# Why the cutoff of a low-pressure impactor is proportional to pressure

## Setting and conventions

Argon from a plasma reactor carries silicon nanoparticles through a slit of full width $W$ and meets a plate at jet speed $U$. The gas turns aside, and a particle is collected if its inertia carries it to the plate. The efficiency $E$ is the collected fraction of the entering particles of one diameter. The cutoff $d_{50}$ is the diameter at which $E=1/2$.

Between slit and plate the gas is taken as ideal, with uniform pressure $p$ and temperature $T$. Its atoms have mass $m$, number density $n=p/k_BT$ and mass density $\rho=nm$. Each velocity component has the thermal variance $\sigma^2=k_BT/m$, and the mean speed is $\bar c=\sqrt{8/\pi}\,\sigma$. We define the mean free path $\lambda$ through the viscosity $\eta$, which is taken as independent of pressure:

$$\lambda=\frac{2\eta}{\rho\bar c},\qquad \rho\bar c=\frac{8p}{\pi\bar c}.\tag{1}$$

The particles are spheres of diameter $d$, density $\rho_p$ and mass $M=\pi\rho_pd^3/6\gg m$. We take $\lambda\ll W$, so that the gas has a flow field $\mathbf u$, and $d\ll\lambda$, so that the atoms reaching a particle have the local Maxwell distribution. A particle of velocity $\mathbf v$ sees the gas move at $\mathbf w=\mathbf u-\mathbf v$. To first order in $w/\bar c$ the mean force on it is $\zeta\mathbf w$. The friction coefficient $\zeta$ defines the slip correction $C_c$, the relaxation time $\tau$ and the Stokes number $S$:

$$C_c=\frac{3\pi\eta d}{\zeta},\qquad \tau=\frac{M}{\zeta},\qquad S=\frac{\tau U}{W/2}=\frac{\rho_pd^2C_cU}{9\eta W}.\tag{2}$$

The value of $S$ at the cutoff is written $\mathrm{Stk}_{50}$.

A fraction $1-\alpha$ of the atoms striking a particle is reflected specularly. The fraction $\alpha$ is re-emitted diffusely, with a velocity that is independent of the arrival velocity and distributed like that of atoms crossing a plane in a resting gas at $T$. For such atoms each tangential component is Gaussian with variance $\sigma^2$. Their normal speed $c_n$ has the probability density $(c_n/\sigma^2)\,e^{-c_n^2/2\sigma^2}$, whose moments are

$$\langle c_n\rangle=\frac{\pi\bar c}{4},\qquad \langle c_n^2\rangle=2\sigma^2.\tag{3}$$

> **Predict.** Friction comes from separate impacts of atoms. How should $\tau$ depend on $d$ and $p$?

The impact rate is proportional to $pd^2$ and the particle mass to $d^3$, which suggests $\tau\propto d/p$. Each route below finds the coefficient and then shows that, for a given flow pattern and inlet and without Brownian motion, the efficiency is a function of $S$ alone.

## Route A: mean force and trajectories

### A1. What arrives at a surface element

Let $\theta$ be the angle between $\mathbf w$ and the inward normal of an element of the sphere. The gas drifts into the element at $w_n=w\cos\theta$ and along it at $w_t=w\sin\theta$. To first order in $w_n$, the shifted Maxwell distribution of the normal velocity $c$ is

$$\phi(c)=\frac{e^{-c^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma}\left(1+\frac{c\,w_n}{\sigma^2}\right).$$

Integration over the arriving atoms, $c>0$, gives the number flux and the incident flux of normal momentum:

$$\Gamma=n\int_0^\infty c\,\phi\,dc=\frac{n\bar c}{4}+\frac{nw_n}{2},$$

$$\Pi_i=\rho\int_0^\infty c^2\phi\,dc=\frac p2+\frac{\rho\bar c\,w_n}{2}.$$

Each arriving atom brings the mean tangential momentum $mw_t$, so the tangential momentum flux is $\rho\bar c\,w_t/4$ to first order.

> **Predict.** Which kind of reflection passes this tangential momentum to the particle?

A specular atom keeps its tangential momentum and reverses its normal momentum, so it gives no shear and a normal stress $2\Pi_i$. A diffuse atom leaves with zero mean tangential momentum, so it hands over what it brought. By (3) it also carries off the mean normal momentum $m\pi\bar c/4$, which makes the normal stress $\Pi_i+\Gamma m\pi\bar c/4$. Weighting the two kinds by $1-\alpha$ and $\alpha$ gives

$$\Pi_n=p+\rho\bar c\,w\cos\theta\left(1-\frac\alpha2+\frac{\pi\alpha}{8}\right),\qquad \Pi_t=\frac\alpha4\,\rho\bar c\,w\sin\theta.$$

### A2. Sum over the sphere

The force per area along $\mathbf w$ is $\Pi_n\cos\theta+\Pi_t\sin\theta$. Over the sphere, of area $\pi d^2$, the averages of $\cos\theta$, $\cos^2\theta$ and $\sin^2\theta$ are $0$, $1/3$ and $2/3$. The uniform pressure therefore drops out, and the shear cancels the term $-\alpha/2$:

$$\zeta=\frac\pi3\,\delta\,\rho\bar c\,d^2,\qquad \delta=1+\frac{\pi\alpha}{8}.\tag{4}$$

Inserting (4) in the definition of $C_c$ and using $\eta=\rho\bar c\lambda/2$ gives

$$C_c=K\frac{\lambda}{d},\qquad K=\frac{9}{2\delta}.\tag{5}$$

The coefficient $K$ runs from $9/2$ for specular reflection to 3.23 for fully diffuse re-emission. With the convention (1), a slip law specified by $K$ = 3.31 corresponds to $\alpha$ = 0.92.

### A3. Follow a particle to the plate

Put the plate at $y=0$, and assume the model flow

$$u_x=\frac{Ux}{W},\qquad u_y=-\frac{Uy}{W}$$

in the region $0\le y\le W$, $|x|\le W$. This flow is free of divergence, and no gas crosses the plate. Particles enter at $y=W$ with the local gas velocity, spread uniformly over $|x_0|\le W/2$. A particle that touches the plate sticks, and one that first passes $|x|=W$ is lost.

The equation of motion is $\tau\,d\mathbf v/dt=\mathbf u-\mathbf v$. With $X=x/W$, $Y=y/W$, and primes for derivatives with respect to $s=Ut/W$, it becomes

$$\frac S2Y''+Y'+Y=0,\qquad \frac S2X''+X'-X=0.\tag{6}$$

The initial values are $Y=1$, $Y'=-1$ and $X=X'=X_0=x_0/W$.

> **Predict.** The equation for $Y$ is that of a damped oscillator. Does a particle of small $S$ reach $Y=0$?

For $S<1/2$ the motion is overdamped, and with $g=\sqrt{1-2S}$ the solution is

$$Y=e^{-s/S}\left[\cosh\frac{gs}{S}+\frac{1-S}{g}\sinh\frac{gs}{S}\right].$$

Both terms are positive, so the particle does not land. At $S=1/2$ the solution $Y=(1+s)e^{-2s}$ also stays positive. For $S>1/2$, with $a=\sqrt{2S-1}$,

$$Y=e^{-s/S}\left[\cos\frac{as}{S}+\frac{1-S}{a}\sin\frac{as}{S}\right],$$

and the first zero comes at

$$s_h=\frac Sa\left[\frac\pi2+\arctan\frac{1-S}{a}\right].$$

With $b=\sqrt{2S+1}$, the sideways motion is

$$X=X_0\,e^{-s/S}\left[\cosh\frac{bs}{S}+\frac{1+S}{b}\sinh\frac{bs}{S}\right].$$

Since $1+S>b$, the decaying exponential in $X/X_0$ has a negative coefficient, and $|X|$ grows monotonically. A particle is thus collected if $|X(s_h)|\le1$. Define the spreading factor $G(S)=X(s_h)/X_0$, which is the same for every entry point.

> **Predict.** Which value of $G$ collects half the particles?

The collected particles have $|X_0|\le1/G$, out of an entry range $|X_0|\le1/2$, so $E=\min(1,\,2/G)$. At $S=2/3$, $1$ and $2$ this gives $E$ = 0.282, 0.588 and 0.817. Half are collected when $G=4$, and the root between $S=2/3$ and $S=1$ is $\mathrm{Stk}_{50}$ = 0.862. This number belongs to the model flow, and it is independent of pressure because neither (6) nor its initial values contain $p$ apart from $S$.

### A4. Solve for the diameter

Inserting (5) in (2) removes one power of $d$ and leaves $S=K\rho_p\lambda Ud/(9\eta W)$. Setting $S=\mathrm{Stk}_{50}$ gives

$$\boxed{d_{50}=\frac{9\eta W\,\mathrm{Stk}_{50}}{K\rho_p\lambda U}}\tag{7}$$

By (1), $\eta/\lambda=4p/(\pi\bar c)$, and $\bar c$ is fixed by the temperature and the atomic mass. At fixed jet speed and temperature, $d_{50}$ is therefore proportional to $p$.

## Route B: thermal fluctuations and similarity

This route obtains the friction from a gas with no drift, and the cutoff from the scaling of a transport equation.

### B1. The size of one kick

Hold the sphere at rest in a resting gas. The Maxwell flux onto unit area is $n\sigma/\sqrt{2\pi}=n\bar c/4$, so impacts occur at the rate

$$\nu=\frac{\pi d^2n\bar c}{4}.$$

The arriving atoms are atoms crossing a plane in a resting gas, so they have the moments (3). Let $\boldsymbol\Delta$ be the momentum that one impact gives to the sphere. Its mean over the sphere vanishes by symmetry, while its mean square does not.

> **Predict.** Which has the larger mean square, a specular kick or a diffuse one?

A specular kick is $2mc_n$ along the normal, so

$$\langle\Delta^2\rangle_{\rm spec}=4m^2\langle c_n^2\rangle=8mk_BT.$$

A diffuse kick has the normal part $m(c_n+\tilde c_n)$, where the arrival speed $c_n$ and the departure speed $\tilde c_n$ are independent. By (3) this part has the mean square

$$m^2\left(2\langle c_n^2\rangle+2\langle c_n\rangle^2\right)=(4+\pi)\,mk_BT.$$

Each of the two tangential parts is $m$ times the difference of two independent Gaussian velocities and adds $2mk_BT$. The diffuse kick is thus the larger, with mean square $(8+\pi)mk_BT$. For the mixture,

$$\langle\Delta^2\rangle=8mk_BT\left(1+\frac{\pi\alpha}{8}\right)=8\delta\,mk_BT.\tag{8}$$

### B2. Let equilibrium fix the friction

Now release the sphere, and call its momentum $\mathbf P$. Successive impacts are taken as independent. Because $M\gg m$, the thermal motion of the sphere is slow compared with that of the atoms, and we keep $\nu$ and $\langle\Delta^2\rangle$ at their values for rest.

> **Predict.** Random kicks keep adding to $\langle P^2\rangle$. What stops its growth, and at what value?

One impact changes $P^2$ by $2\mathbf P\cdot\boldsymbol\Delta+\Delta^2$. For a moving sphere the mean momentum received per unit time is, by the definition of friction, $-\zeta\mathbf P/M$. Hence

$$\frac{d\langle P^2\rangle}{dt}=-\frac{2\zeta}{M}\langle P^2\rangle+\nu\langle\Delta^2\rangle.$$

In thermal equilibrium the left side vanishes, and equipartition requires $\langle P^2\rangle=3Mk_BT$. Together with (8) and (1), this fixes the friction and the relaxation time:

$$\zeta=\frac{\nu\langle\Delta^2\rangle}{6k_BT}=\frac{8\delta\,p\,d^2}{3\bar c},\qquad \tau=\frac{\pi\rho_p\bar c}{16\delta}\,\frac dp.\tag{9}$$

### B3. Scale the whole particle population

Let $f(\mathbf r,\mathbf v)$ be the steady density of particles in position and velocity, in any steady flow $\mathbf u(\mathbf r)$. In the local rest frame of the gas, friction produces the mean acceleration $(\mathbf u-\mathbf v)/\tau$. The kicks spread each velocity component with the diffusion coefficient $\nu\langle\Delta^2\rangle/(6M^2)=k_BT/(M\tau)$. For small, independent kicks, conservation of particles takes the Fokker–Planck form

$$\mathbf v\cdot\nabla_{r}f+\frac1\tau\nabla_{v}\cdot\left[(\mathbf u-\mathbf v)f\right]=\frac{k_BT}{M\tau}\nabla_{v}^2f.$$

Put $\mathbf r=W\mathbf R$, $\mathbf v=U\mathbf V$ and $\mathbf u=U\hat{\mathbf u}(\mathbf R)$, and multiply by $\tau$:

$$\frac S2\,\mathbf V\cdot\nabla_{R}f+\nabla_{V}\cdot\left[(\hat{\mathbf u}-\mathbf V)f\right]=\Theta\,\nabla_{V}^2f,\qquad \Theta=\frac{k_BT}{MU^2}.\tag{10}$$

We take the scaled flow $\hat{\mathbf u}$, the scaled geometry and the scaled inlet distribution to be independent of $p$ and $d$. The plate absorbs every particle that touches it, a condition that contains no further parameter. The efficiency is the flux onto the plate divided by the inlet flux, so the normalisation of $f$ and the scales $W$ and $U$ cancel from it. It follows that $E$ is a function of $S$ and $\Theta$. We take the inertial limit $\Theta\to0$, in which $E=E(S)$.

> **Predict.** The pressure is doubled at fixed $U$ and $T$. Which change of diameter restores the same equation and the same efficiency?

By (9), the Stokes number is

$$S=\frac{\pi\rho_p\bar c\,U}{8\delta W}\,\frac dp,$$

so doubling the diameter restores it. The whole efficiency curve is thus a function of $d/p$. If $E(S)$ passes through $1/2$ at a single value $\mathrm{Stk}_{50}$, then

$$\boxed{d_{50}=\frac{8\delta\,W\,\mathrm{Stk}_{50}}{\pi\rho_p\bar c\,U}\;p}\tag{11}$$

Substituting $K=9/(2\delta)$ and $\eta/\lambda=4p/(\pi\bar c)$ in (7) gives (11), so the two routes agree, coefficient included. Equation (11) also shows that the viscosity cancels from the cutoff at given $\mathrm{Stk}_{50}$.

## A worked model

Take argon of atomic mass 39.95 amu at 300 K, a slit of width 2 mm and a jet speed of 60 m/s. Represent the silicon particles by model spheres with an assumed density of 2300 kg/m³ and an assumed diffuse fraction $\alpha$ = 0.9. Give the gas an assumed viscosity of 2 × 10⁻⁵ Pa s, and use the flow of A3. The following results are those of this model.

The mean atomic speed is 399 m/s, so $U/\bar c$ = 0.15. The surface law gives $\delta$ = 1.35 and $K$ = 3.32. The slope in (11) is then 0.108 nm/Pa.

The efficiency $E=\min(1,\,2/G)$ of this model is plotted against diameter at 200, 400 and 800 Pa, with the jet speed held at 60 m/s and the temperature at 300 K. Each curve is zero up to the diameter at which $S=1/2$ and then rises through $E=1/2$ at the cutoff. Because $E$ depends only on $d/p$, doubling the pressure shifts the whole curve along the logarithmic axis by a factor of 2 without changing its shape, and the cutoff moves from 21.6 to 43.2 and then to 86.3 nm.

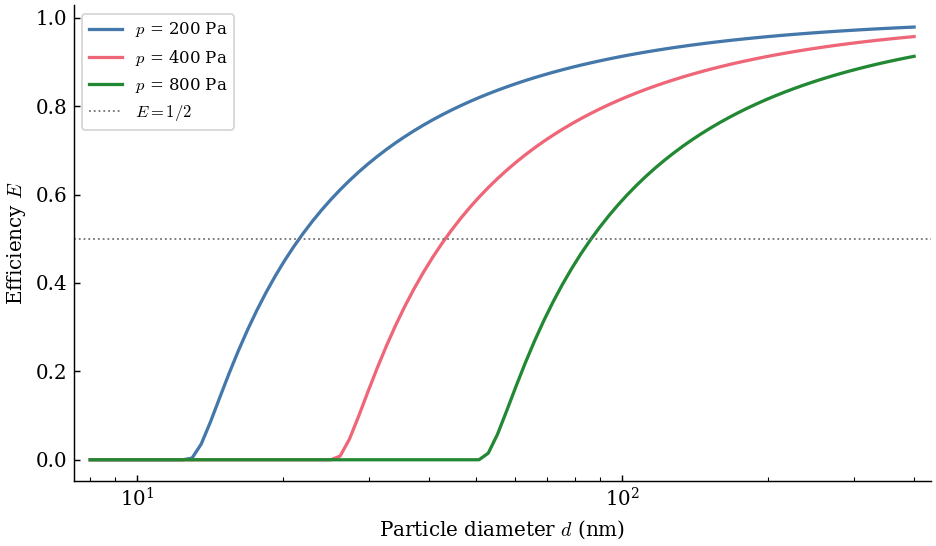

> **Predict.** When $p$ doubles, by what factors do $d_{50}/\lambda$ and the value of $\Theta$ at the cutoff change?

Since $d_{50}\propto p$ and $\lambda\propto1/p$, their ratio grows fourfold. Since $M\propto d_{50}^3$, the parameter $\Theta$ falls eightfold.

| $p$ (Pa) | $\lambda$ (mm) | $d_{50}$ (nm) | $d_{50}/\lambda$ | $\Theta$ at the cutoff |
|---|---|---|---|---|
| 200 | 0.0313 | 21.6 | 6.89 × 10⁻⁴ | 9.50 × 10⁻⁵ |
| 400 | 0.0157 | 43.2 | 0.00276 | 1.19 × 10⁻⁵ |
| 800 | 0.00783 | 86.3 | 0.0110 | 1.48 × 10⁻⁶ |

Continuing these power laws gives $\Theta=1$ at 9.1 Pa and $d_{50}=\lambda$ at 7600 Pa. The premises $\Theta\ll1$ and $d_{50}\ll\lambda$ therefore confine the linear law of this model to pressures well inside that interval. The equality $\lambda=W$ falls below the interval, at 3.1 Pa.

## What each route assumes

**Both routes** take $d\ll\lambda\ll W$, a drag linear in $w$, and uniform $p$ and $T$ between slit and plate. The pressure in the result is thus the pressure in that region. Both take spheres whose $\rho_p$ and $\alpha$ do not depend on size or pressure. Both let the particles move independently, without disturbing the flow, and stick when their centres reach the plate. Both admit no force besides the impacts of atoms, so particles from the plasma are taken as uncharged or as moving in no electric field.

| Point | Route A | Route B |
|---|---|---|
| Source of friction | First-order momentum flux of a drifting gas | Mean square kick and equipartition |
| Particle surface | Prescribed re-emission law | Re-emission law in equilibrium with the gas |
| Flow | A specified stagnation flow and inlet | Any scaled flow and inlet independent of $p$ and $d$ |
| Brownian motion | Left out of the equation of motion | Removed by the limit $\Theta\to0$ |
| $\mathrm{Stk}_{50}$ | Computed from $G=4$ | A constant of the flow, assumed unique and left undetermined |

> **Predict.** Suppose the particles leave the plasma with a surface temperature $T_s$ different from $T$. Which route still applies?

Route B loses its equilibrium premise. In Route A, re-emission at $T_s$ multiplies the mean departure speed by $\sqrt{T_s/T}$, so that $\delta=1+(\pi\alpha/8)\sqrt{T_s/T}$. The proportionality to $p$ survives if $T_s$ is constant along the path and independent of size and pressure.

> **Predict.** Does holding $U$ and $T$ fixed guarantee that the scaled flow stays fixed?

It does not, because a steady, incompressible viscous flow in a given geometry has the Reynolds number $\mathrm{Re}=\rho UW/\eta$ as a parameter, and $\mathrm{Re}\propto p$ at fixed $U$ and $T$. If $\hat{\mathbf u}$ depends on $\mathrm{Re}$, equation (10) makes $\mathrm{Stk}_{50}$ a function of $\mathrm{Re}$, and (11) gives

$$\frac{d\ln d_{50}}{d\ln p}=1+\frac{d\ln\mathrm{Stk}_{50}}{d\ln\mathrm{Re}}.$$

The linear law thus requires $\mathrm{Stk}_{50}$ to be constant over the range of $\mathrm{Re}$ that the pressure sweeps.

> **Predict.** What is the exponent if the mass flow through the slit is held fixed in place of the jet speed?

At fixed temperature and geometry, a fixed mass flow fixes $\rho U$, so $\mathrm{Re}$ is constant and $U\propto1/p$. Equation (11) then gives $d_{50}\propto p^2$. In the worked model, raising the pressure from 200 Pa to 400 Pa moves the cutoff from 21.6 nm to 86.3 nm at fixed mass flow, and to 43.2 nm at fixed jet speed.